# Added temperature rise of a catalytic bead at the diffusion limit

## Setting and conventions

I consider a small spherical catalytic bead of radius $a$ in still gas near a forming-gas line. Far from the bead the gas is air with a hydrogen mole fraction $x_\infty$ of 1 percent, at 300 K and 1 atm. Hydrogen burns on the bead surface according to

$$\mathrm{H_2}+\tfrac12\,\mathrm{O_2}\rightarrow\mathrm{H_2O}.$$

The symbol $q$ denotes the heat released per mole of fuel burned, counted positive, with the water leaving as vapour. The symbol $c$ denotes the fuel concentration in moles per volume. The ideal-gas law gives its far-field value,

$$c_\infty=\frac{x_\infty p}{RT_\infty}.$$

A heater supplies the bead with a power $P$ that is the same with and without fuel. I write $T_0$ for the steady bead temperature without fuel and $T_s$ for the steady bead temperature with fuel. The quantity I want is the added rise

$$\Delta T=T_s-T_0 .$$

Both routes start from these premises:

- The state is steady and the gas is at rest.
- The fuel is dilute and follows Fick's law with a constant diffusivity $D$.
- Heat flows through the gas by Fourier's law with a constant conductivity $k$, and this conduction is the bead's one path of heat loss.
- The fuel burns on the surface and nowhere in the gas.
- The surface burns fuel as fast as it arrives, so $c=0$ there. This is the diffusion limit.

The result to be derived is

$$\boxed{\;\Delta T=\frac{q\,D\,c_\infty}{k}\;}$$

## First route: radial profiles and a surface balance

**Fuel.** In the steady state no fuel accumulates between two concentric spheres, so the same molar flow crosses every sphere around the bead. With spherical symmetry this reads

$$\frac{1}{r^2}\frac{d}{dr}\!\left(r^2\frac{dc}{dr}\right)=0 .$$

One integration gives $r^2\,dc/dr=\text{const}$. A second gives $c=A+B/r$. The far-field condition sets $A=c_\infty$, and the condition $c(a)=0$ sets $B=-a\,c_\infty$. Hence

$$c(r)=c_\infty\left(1-\frac{a}{r}\right).$$

The molar flow $N$ towards the bead is the sphere's area times the inward Fick flux:

$$N=4\pi r^2D\frac{dc}{dr}=4\pi aDc_\infty .$$

The flow is proportional to $a$, not to the surface area. The area grows as $a^2$, while the concentration gradient at the surface, $c_\infty/a$, falls as $1/a$.

**Heat.** The temperature obeys the same radial equation, with $T(a)=T_s$ and $T\to T_\infty$ far away. Its solution is

$$T(r)=T_\infty+(T_s-T_\infty)\frac{a}{r}.$$

The heat flow away from the bead is therefore

$$Q=-4\pi r^2k\frac{dT}{dr}=4\pi ak\,(T_s-T_\infty).$$

**Balance.** With fuel, the heater power and the heat of combustion together leave through the gas:

$$4\pi ak\,(T_s-T_\infty)=P+qN .$$

Without fuel, the heater power alone leaves:

$$4\pi ak\,(T_0-T_\infty)=P .$$

I subtract the second line from the first. The heater power and the far-field temperature drop out, which leaves

$$4\pi ak\,\Delta T=q\cdot4\pi aDc_\infty .$$

The factor $4\pi a$ cancels, and the boxed result follows. The radius disappears because the fuel supply and the heat loss carry the same geometric factor.

**Numbers for hydrogen.** I use a model gas with assumed parameters: $q$ = 2.4 × 10⁵ J/mol, $D$ = 0.8 cm²/s and $k$ = 0.026 W/(m K). The assumed bead radius is 0.5 mm. The far-field concentration is then 0.406 mol/m³. The bead draws 2.04 × 10⁻⁷ mol/s of hydrogen and releases 49.0 mW of combustion heat. The added rise of the model bead is

$\Delta T$ = 300 K.

Doubling the radius doubles the hydrogen flow and the combustion power, and leaves this rise unchanged.

## Second route: a combined field and an energy identity

This route finds no profile and computes no flow. I enclose the gas between the bead surface $S$ and an outer closed wall $W$ of any shape. On $W$ the fuel concentration is held at $c_\infty$ and the temperature at $T_\infty$.

**The added temperature field.** Let $\theta$ be the gas temperature with fuel minus the gas temperature without fuel, taken at the same point and the same heater power. Both temperature fields satisfy Laplace's equation, so their difference does too:

$$\nabla^2\theta=0 .$$

On the wall $\theta=0$. The bead has a uniform surface temperature in each state, so $\theta=\Delta T$ on $S$.

**The combination.** I define

$$h=k\,\theta+qD\,c .$$

Since $k$ and $qD$ are constants and both fields satisfy Laplace's equation, $\nabla^2h=0$ in the gas. The boundary values are

$$h\big|_S=k\,\Delta T,\qquad h\big|_W=qDc_\infty\equiv h_W .$$

The first holds because $c=0$ on the bead, the second because $\theta=0$ on the wall.

**The flux condition.** Let $\mathbf n$ be the unit normal on $S$ that points from the bead into the gas. The additional heat that leaves the bead equals the heat of the fuel that reaches it:

$$-k\oint_S\mathbf n\cdot\nabla\theta\,dS=qD\oint_S\mathbf n\cdot\nabla c\,dS .$$

Collecting both terms on one side gives

$$\oint_S\mathbf n\cdot\nabla h\,dS=0 .$$

**The identity.** The product rule and $\nabla^2h=0$ give

$$\nabla\cdot\big[(h-h_W)\nabla h\big]=|\nabla h|^2 .$$

I integrate over the gas volume $V$ and apply the divergence theorem. The outward normal of the gas region is $-\mathbf n$ on the bead, and I call it $\mathbf m$ on the wall:

$$\int_V|\nabla h|^2\,dV=\oint_W(h-h_W)\,\mathbf m\cdot\nabla h\,dS-\oint_S(h-h_W)\,\mathbf n\cdot\nabla h\,dS .$$

The wall term vanishes because $h=h_W$ there. In the bead term the factor $h-h_W=k\Delta T-h_W$ is the same at every point of $S$, so it comes out of the integral:

$$\int_V|\nabla h|^2\,dV=-(k\,\Delta T-h_W)\oint_S\mathbf n\cdot\nabla h\,dS=0 .$$

The integrand on the left is nowhere negative, so $\nabla h=0$ throughout the gas. The gas region is connected, hence $h$ has one value everywhere, including both boundaries. Equating its values on the bead and on the wall gives

$$k\,\Delta T=qDc_\infty ,$$

which is the boxed result.

**The unbounded gas.** I now let the wall recede to infinity. The value of $\Delta T$ is the same for every position of the wall, so it is also the value in the limit.

**What the constant field says locally.** Because $h=qDc_\infty$ at every point,

$$k\,\theta=qD\,(c_\infty-c).$$

The added temperature at any point is proportional to the fuel missing there. The profiles of the first route agree with this: both sides equal $qDc_\infty\,a/r$.

## What each route assumes

### Needed by the first route

The first route needs a sphere, spherical symmetry of both fields, and gas that extends far beyond the bead. In return it gives the profiles, the fuel flow and the combustion power.

### Needed by the second route

The second route does not need a sphere. It holds for a bead of any smooth shape and for a wall of any smooth shape. It needs a uniform temperature and zero fuel concentration over the whole bead surface, because these make $h$ uniform on $S$. It also needs one common wall on which both far-field values are held.

The last premise can be tested on a housing. Suppose a thin open mesh of radius $b_T$ around the bead is held at $T_\infty$ and offers no resistance to fuel, while the fuel concentration is held at $c_\infty$ on a larger sphere of radius $b_c$. Integrating the radial flux laws across the two gaps gives

$$qN=\frac{4\pi qDc_\infty}{1/a-1/b_c},\qquad 4\pi k\,\Delta T=qN\left(\frac1a-\frac1{b_T}\right),$$

and therefore

$$\Delta T=\frac{qDc_\infty}{k}\;\frac{1-a/b_T}{1-a/b_c}.$$

The bead radius returns. With assumed radii $b_T$ = 2 mm and $b_c$ = 4 mm, the rise is 0.857 times the boxed value. For $b_T=b_c$ the factor is one, as the second route requires.

### Constant properties

Both routes above use constant $k$ and $D$. For a bead without heater power, the second route also works with a different premise, which lets $k$ vary with temperature. Let $C$ be the total molar concentration of the gas, and write the fuel flux as $-CD\nabla x$, with $x$ the fuel mole fraction. I assume that the ratio $\beta=CD/k$ is constant, and that $q$ is constant. With

$$g=T+q\beta x ,$$

the steady heat and fuel equations combine to $\nabla\cdot(k\nabla g)=0$, and the total flux of $k\nabla g$ through the bead surface is zero. The identity becomes

$$\int_Vk\,|\nabla g|^2\,dV=0 .$$

Since $k>0$, $g$ is constant, and

$$T_s-T_\infty=q\beta x_\infty=\frac{qD_\infty c_\infty}{k_\infty},$$

where the subscripts on $D$ and $k$ denote far-field values. With heater power the flux of $k\nabla g$ through $S$ equals $-P$ instead of zero, and this argument no longer applies.

### The diffusion limit

To see what the condition $c(a)=0$ demands, I replace it by a first-order surface reaction with rate constant $\kappa$, a velocity:

$$D\frac{dc}{dr}\bigg|_{a}=\kappa\,c(a).$$

Inserting $c=c_\infty+B/r$ gives $B=-\kappa a^2c_\infty/(D+\kappa a)$, so the fuel flow becomes

$$N=4\pi aDc_\infty\,\frac{\kappa a}{D+\kappa a}.$$

The added rise carries the same last factor. It tends to one for $\kappa a\gg D$, and the radius then drops out. For an assumed $\kappa$ of 10 m/s the factor is 0.984. For $\kappa a\ll D$ the rise is $q\kappa ac_\infty/k$, which is proportional to the radius.

### Conduction through the gas alone

Let the support wires add a heat loss $G(T_s-T_w)$, where $T_w$ is a fixed temperature at their far ends. Subtracting the balances with and without fuel gives

$$(4\pi ak+G)\,\Delta T=qN ,\qquad \Delta T=\frac{qDc_\infty}{k}\;\frac{1}{1+G/(4\pi ak)} .$$

For an assumed $G$ of 2 × 10⁻⁵ W/K the factor is 0.891. It depends on $a$, so independence of the radius requires $G\ll4\pi ak$ or $G$ proportional to $a$.

### Enough oxygen

Let one mole of fuel consume $\nu$ moles of oxygen, with $\nu=1/2$ for hydrogen. Oxygen diffuses with diffusivity $D_O$ from its far-field concentration $c_{O}$ to a surface value $c_{O,s}$. Its inflow must equal $\nu N$:

$$4\pi aD_O(c_{O}-c_{O,s})=\nu\cdot4\pi aDc_\infty .$$

Since $c_{O,s}$ cannot be negative, the boxed result requires

$$\nu Dc_\infty\le D_Oc_{O}.$$

## Consequence for a forming-gas leak

Forming gas is hydrogen in nitrogen, so a leak supplies fuel and displaces oxygen together. I take forming gas with a hydrogen fraction $f$ of 5 percent, air with an assumed oxygen fraction $x_{O}^0$ of 21 percent, and an assumed $D_O$ of 0.2 cm²/s. The values of $D$, $D_O$ and $k$ are assumed to stay the same at every mixing ratio.

A mixture with hydrogen fraction $x$ contains a share $x/f$ of forming gas. Its oxygen fraction is

$$x_O=x_O^0\left(1-\frac{x}{f}\right).$$

At 1 percent hydrogen this leaves 16.8 percent oxygen. The oxygen condition holds there, and the bead follows the boxed result.

The condition becomes an equality at

$$x^*=\frac{D_Ox_O^0}{\nu D+D_Ox_O^0/f},$$

which is 3.39 percent hydrogen in this model. Above $x^*$ oxygen is the reactant that vanishes at the surface. The hydrogen consumption is then $4\pi aD_Oc_O/\nu$, and the heat balance gives

$$\Delta T=\frac{q\,D_O\,c_O}{\nu k}.$$

This falls as $x$ grows, because $c_O$ falls. The added rise therefore climbs up to $x^*$ and declines beyond it, so one signal can belong to two hydrogen levels. The second level with the same rise as $x_\infty$ follows from $\nu Dx_\infty=D_Ox_O^0(1-x/f)$:

$$x_2=f\left(1-\frac{\nu Dx_\infty}{D_Ox_O^0}\right).$$

For $x_\infty$ = 1 percent, $x_2$ is 4.52 percent. An interlock that trips while the rise exceeds a threshold would release again as the mixture at this bead passes beyond $x_2$, if the threshold is set at the rise for 1 percent. A latched trip keeps the first crossing and removes this ambiguity for a leak that builds up slowly from clean air.

The change of limiting reactant at $x^*$ appears as the crossing of the two expressions for $\Delta T$, plotted against the hydrogen fraction $x$ for forming gas with 5 percent hydrogen mixed into air, at 300 K, 1 atm and fixed $q$, $D$, $D_O$ and $k$. The bead follows the lower of the two lines at each $x$, so its rise peaks where they cross. The horizontal line marks the rise at 1 percent hydrogen and meets this lower path a second time at $x_2$.

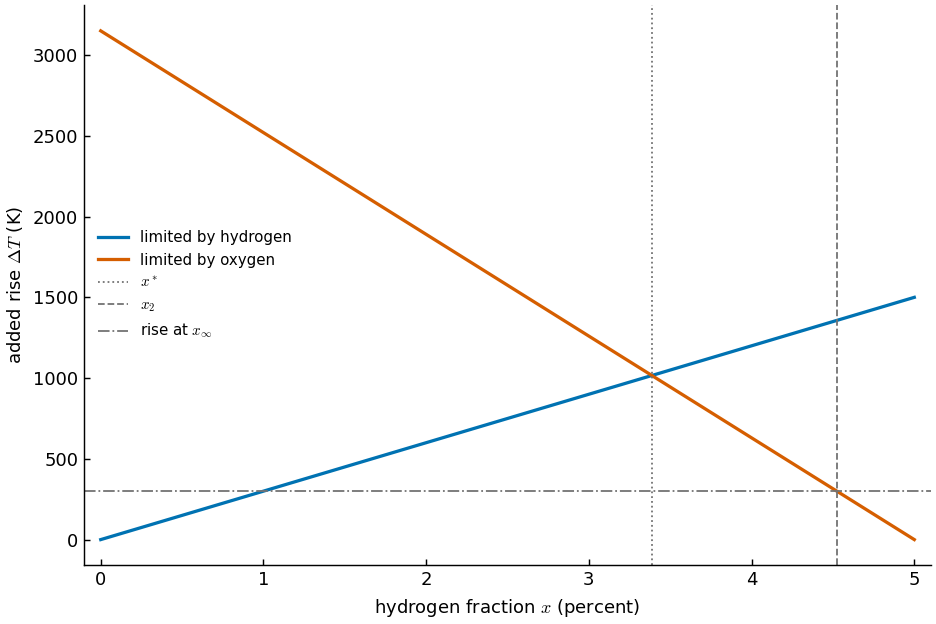

## Response at the lower flammability limit

For fuels in plain air, with enough oxygen at the bead, I insert the concentration $c_{\mathrm{LFL}}$ at the lower flammability limit:

$$\Delta T_{\mathrm{LFL}}=\frac{q\,D\,c_{\mathrm{LFL}}}{k}.$$

At a common $k$ the response at the limit scales as the product $q\,D\,c_{\mathrm{LFL}}$. Equal percentages of the limit give equal signals for two fuels when these products agree.

I assume a limit of 4 percent for the model hydrogen. The hydrogen level of 1 percent is then 25 percent of the limit. For comparison I take a model fuel B with assumed $q$ = 2 × 10⁶ J/mol, $D$ = 0.1 cm²/s, a limit of 2 percent and $\nu$ = 5. At equal far-field temperature and pressure, the ratio of the responses at the two limits is

$$\rho=\frac{q_BD_Bx_{\mathrm{LFL},B}}{q\,D\,x_{\mathrm{LFL}}},$$

which is 0.521. A bead instrument scaled with hydrogen in percent of the limit thus shows 52.1 percent when fuel B stands at its own limit.

An alarm set to the rise of 1 percent hydrogen responds to fuel B when $q_BD_Bx_B=q\,D\,x_\infty$. This happens at a fraction

$$\frac{x_B}{x_{\mathrm{LFL},B}}=\frac{1}{\rho}\,\frac{x_\infty}{x_{\mathrm{LFL}}}$$

of fuel B's limit, here 48 percent. In this model the hydrogen-scaled alarm acts later, measured against the limit, for fuel B than for hydrogen. The bead radius enters neither $\rho$ nor this alarm level.